\textbf{Model and conventions.} The W(100) surface is modelled by a square lattice of cell side $a$, with one atom per cell and one phonon branch. At the zone corner, $\mathbf Q=(\pi/a)(1,1)$, displacements alternate in sign and $2\mathbf Q$ is a reciprocal-lattice vector. The bare frequency is $\omega_0$. The coupling is $(g/\sqrt{N_{\rm cell}})\sum c^\dagger_{\mathbf k+\mathbf q}c_{\mathbf k}(b_{\mathbf q}+b^\dagger_{-\mathbf q})$, with $g$ an energy. The static susceptibility $\chi>0$ and the density of states $N$ are per cell and include both spins. Energies $\varepsilon$ are measured from the Fermi level. The lattice is treated in static mean-field theory.

\textbf{(a) Dimensional analysis.} Linear response gives
\begin{equation}
\omega^2(\mathbf q)=\omega_0^2-\frac{2\omega_0g^2}{\hbar}\chi(\mathbf q),\qquad \lambda=\frac{2g^2N}{\hbar\omega_0}.
\end{equation}
Since $\chi/N$ is dimensionless, $\omega/\omega_0$ depends on $\lambda$, $k_BT/E_c$ and $\hbar v\,\delta q/k_BT$. Here $E_c$ is the energy cutoff, $v$ the Fermi velocity and $\delta q$ the deviation from $\mathbf Q$ along the segment normal.

Two straight segments of length $L$, normal to $\mathbf Q$ and separated by it, give
\begin{equation}
N=\frac{a^2L}{\pi^2\hbar v}.
\end{equation}

\textbf{(b) Temperature limits.} Nesting means $\varepsilon_{\mathbf k+\mathbf Q}=-\varepsilon_{\mathbf k}$. With $x=E_c/2k_BT$,
\begin{equation}
\frac{\chi(\mathbf Q)}N=\int_0^x\frac{\tanh y}{y}\,dy=
\begin{cases}
\ln(2Ax)+e^{-2x}/x+\dots,&x\gg1,\\
x-x^3/9+\dots,&x\ll1,
\end{cases}
\end{equation}
where $A=2e^{\gamma}/\pi=1.13$ and $\gamma$ is Euler's constant. The leading forms $x$ and $\ln(2Ax)$ do not cross. Their difference is least at $x=1$, which sets the crossover $k_BT=E_c/2$.

For $x\gg1$, the condition $\omega(\mathbf Q)=0$ gives
\begin{equation}
k_BT_c=AE_ce^{-1/\lambda},\qquad \omega^2(\mathbf Q)=\lambda\omega_0^2\ln(T/T_c).
\end{equation}
Near $T_c$, $\ln(T/T_c)=\tau-\tau^2/2+\dots$ with $\tau=(T-T_c)/T_c$. For $k_BT\gg E_c$ and $k_BT\gg\lambda E_c$, $\omega=\omega_0(1-\lambda E_c/4k_BT+\dots)$.

\textbf{(c) Detuning limits.} Let $s=\hbar v|\delta q|/4\pi k_BT$, with the cutoff centred on the midpoint of the two coupled energies and $k_BT,\hbar v|\delta q|\ll E_c$. Then, with $\psi$ the digamma function,
\begin{equation}
\frac{\chi}{N}=\ln\frac{AE_c}{k_BT}-\mathrm{Re}\,\psi\!\left(\tfrac12+is\right)+\psi\!\left(\tfrac12\right).
\end{equation}
For $s\ll1$ the logarithm is reduced by $7\zeta(3)s^2$. For $s\gg1$, $\chi/N=\ln(2E_c/\hbar v|\delta q|)+1/(24s^2)+\dots$. The leading logarithms meet at $|\delta q|=\pi e^{-\gamma}k_BT/\hbar v$.

\textbf{(d) Circular contour.} For a parabolic band at $T=0$, with $N$ now its full density of states,
\begin{equation}
\frac{\chi(q)}N=
\begin{cases}
1,&q\le2k_F,\\
1-\sqrt{1-(2k_F/q)^2},&q>2k_F.
\end{cases}
\end{equation}
Just above $2k_F$ this is $1-\sqrt{(q-2k_F)/k_F}$: a cusp without divergence. For $q\gg2k_F$ it is $2k_F^2/q^2$. Thus $\omega^2\ge\omega_0^2(1-\lambda)$, and the mode stays stable for $\lambda<1$.

\textbf{(e) Coupling limits and the gap.} A static distortion mixes $\varepsilon$ and $-\varepsilon$ through $\Delta$, giving energies $\pm E$, $E=\sqrt{\varepsilon^2+\Delta^2}$. The free energy per cell is
\begin{equation}
F=\frac{N\Delta^2}{2\lambda}-2Nk_BT\int_0^{E_c}\ln\!\left(2\cosh\frac{E}{2k_BT}\right)d\varepsilon.
\end{equation}
Setting $\partial F/\partial\Delta=0$ at $T=0$ gives $\Delta_0=E_c/\sinh(1/\lambda)$. Hence
\begin{equation}
\frac{2\Delta_0}{k_BT_c}=
\begin{cases}
2\pi e^{-\gamma}(1+e^{-2/\lambda}+\dots),&\lambda\ll1,\\
4\,[1-1/(18\lambda^2)+\dots],&\lambda\gg1.
\end{cases}
\end{equation}
The weak-coupling value is $3.53$. The crossover $k_BT_c=E_c/2$ lies at $\lambda=1.10$, where the ratio is $3.84$.

A bound holds for every $\lambda$. From $\sinh y\ge y$ for $y\ge0$ follows $\tanh y\ge y/\sqrt{1+y^2}$, so
\begin{equation}
\frac1\lambda=\int_0^{E_c}\frac{\tanh(\varepsilon/2k_BT_c)}{\varepsilon}\,d\varepsilon\ge\operatorname{arsinh}\frac{E_c}{2k_BT_c}.
\end{equation}
Since $1/\lambda=\operatorname{arsinh}(E_c/\Delta_0)$, $2\Delta_0/k_BT_c\le4$.

The scaled transition temperature $k_BT_c/E_c$, which grows with $\lambda$, is the only parameter on which the plotted mean-field ratio $2\Delta_0/k_BT_c$ depends. The ratio rises from its weak-coupling value 3.53 through 3.84 at the crossover and approaches 4 from below.

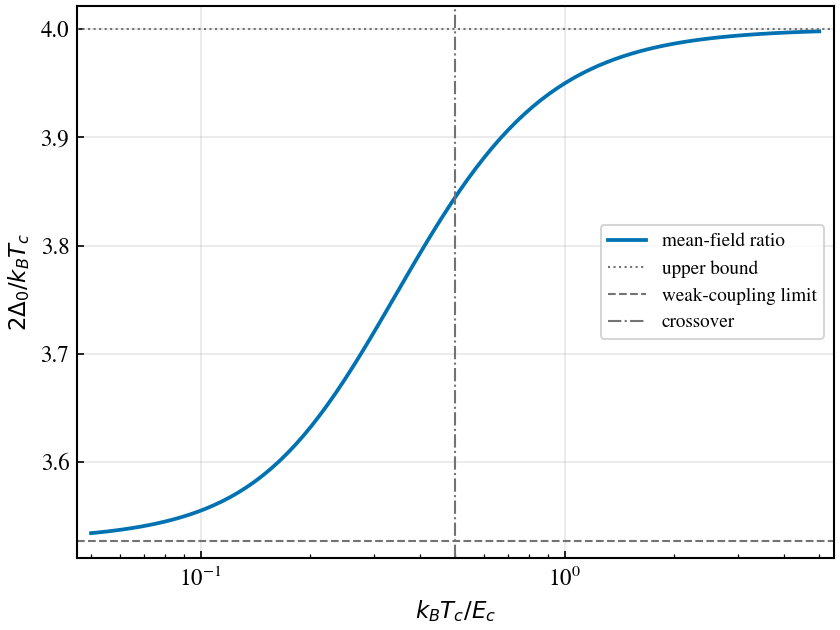

\textbf{(f) Numbers.} Assumed parameters are $a=0.3$ nm, $L=5$ nm$^{-1}$, $\hbar v=0.3$ eV nm, $\hbar\omega_0=20$ meV, $g=0.14$ eV and $E_c=0.5$ eV. The tungsten mass is $M=183.84$ amu.

\begin{itemize}
\item $N=0.152$ eV$^{-1}$ and $\lambda=0.298$.
\item $T_c=229$ K and $2\Delta_0=69.8$ meV. The weak-coupling gap correction $e^{-2/\lambda}$ is $0.121$\%.
\item At $300$ K, $\hbar\omega(\mathbf Q)=5.66$ meV, and the detuning crossover is $0.152$ nm$^{-1}$.
\item The $T=0$ displacement amplitude is $(\Delta_0/g)\sqrt{\hbar/2M\omega_0}=0.594$ pm.
\item At fixed $N$, $\omega_0$ and $E_c$, $d\ln T_c/d\ln g=2/\lambda=6.71$.
\end{itemize}

\textbf{(g) Weak-coupling test.} Take hypothetical readings $2\Delta=0.3$ eV and $T_c=220$ K. Their ratio, $15.8$, exceeds 4 and rejects this mean-field nesting model for every $\lambda$.

An order-disorder model admits such a ratio. Let local displacements have fixed size and signs $\sigma_j=\pm1$, with the alternation absorbed into $\sigma_j$, and energy $-J\sigma_i\sigma_j$ for each of $z$ neighbours. Then $m=\tanh(zJm/k_BT)$ gives $k_BT_c=zJ$. If the ordered pattern produces a mixing $\Delta_\ell$, the ratio is $2\Delta_\ell/zJ$, which exceeds 4 for $\Delta_\ell>2zJ$. A large ratio is therefore compatible with local bonding and order-disorder, but does not by itself establish them.